# How many Newton steps does my trap plane need?

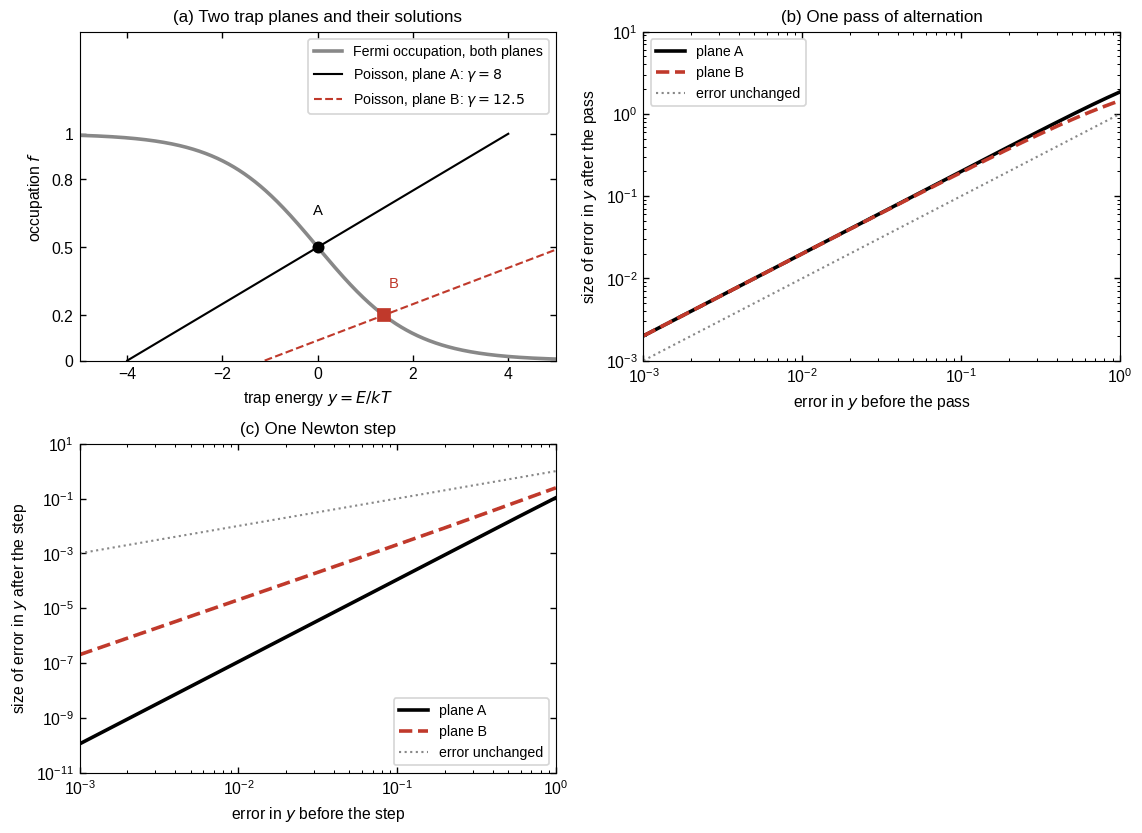

**Question:** I'm solving for the occupation of a plane of electron traps together with Poisson's equation. Starting with an error of 0.1 in $y=E/kT$, I want to get below $10^{-5}$. Can I read from plots like these whether to alternate between the two equations or use Newton, and how many steps I need? And what if my plane is neither A nor B?

**Reply:** Yes. You need one number from (b) and one walk through (c).

**Alternate or not?** In (b), go to 0.01 on the horizontal axis and divide the height of the coloured lines by that of the dotted one. Call this ratio $G$. It is the factor by which each pass multiplies a small error, so plain alternation closes in on the solution only if $G<1$. Here it fails for both planes.

The two lines merge at small errors because

$$G=\gamma f(1-f),$$

where $f$ is the occupation at the solution and $\gamma$ is the repulsion energy of a full plane divided by $kT$. In (a), the Fermi curve is less steep at B than at A, but B's Poisson line is flatter by the same factor. Alternation feels only the ratio of those slopes.

**How many Newton steps?** Use (c) as a lookup table. Enter at 0.1, read the red dashed line, take that height back to the horizontal axis, and read again. Your second reading is below $10^{-5}$, so plane B needs two steps. Plane A also needs two: its first reading is still just above $10^{-4}$. Its steeper line doesn't save a step at this tolerance, but it would if you only wanted $10^{-3}$.

**Why do the lines separate in (c) after merging in (b)?** Newton takes the slopes into account, so what remains comes from curvature. Look at the grey curve in (a): it bends at B, but A sits on its inflection point. For a plane away from half filling, a small error $e$ becomes

$$|e_{\rm new}|\approx C e^2,\qquad C=\frac{G\,|1-2f|}{2(1+G)}.$$

The factor $|1-2f|$ comes from the curvature of the Fermi function, and $1+G$ is the slope of the combined equation that Newton solves. To test this, put B's $f$ from (a) and your $G$ from (b) into the formula, multiply $C$ by $10^{-4}$, and compare with the red line at $e=10^{-2}$.

At exact half filling $C$ vanishes and the next term takes over, with size

$$D e^3,\qquad D=\frac{G}{6(1+G)}.$$

You can see the change of power by counting how many decades each line climbs across the full width of (c). Close to half filling both terms are present, and the cubic one is the larger while $e>3|1-2f|$.

**Now a new plane.** Keep B's $\gamma=12.5$, but lower the trap level until the solution has $f=0.4$. Then

$$G=12.5\times0.4\times0.6=3,\qquad C=\frac{3\times0.2}{2\times4}=0.075.$$

Compare both numbers with B's. Alternation now diverges faster, yet Newton converges faster. More feedback need not make a harder Newton problem: moving towards half filling strengthens the feedback but removes curvature.

Your starting error of 0.1 is well below $3|1-2f|=0.6$, so the squared term is enough for an estimate:

$$0.1\;\rightarrow\;7.5\times10^{-4}\;\rightarrow\;4.2\times10^{-8}.$$

So two steps are enough again. On (c), this plane's line would pass between the black and red ones at $e=10^{-2}$, and at small errors it would run parallel to the red one.

For your own plane, find $f$ and $\gamma$, compute $G$ and $C$, and compare your starting error with $3|1-2f|$. If it is well below, apply $Ce^2$ until you are under your tolerance. If not, the plane is close to half filling for your purpose: apply $Ce^2+De^3$ instead. This holds for a single plane whose contacts share one Fermi level, and for starts near the solution. From far away, full Newton steps can cycle for some parameters, so keep a step-size control in the code.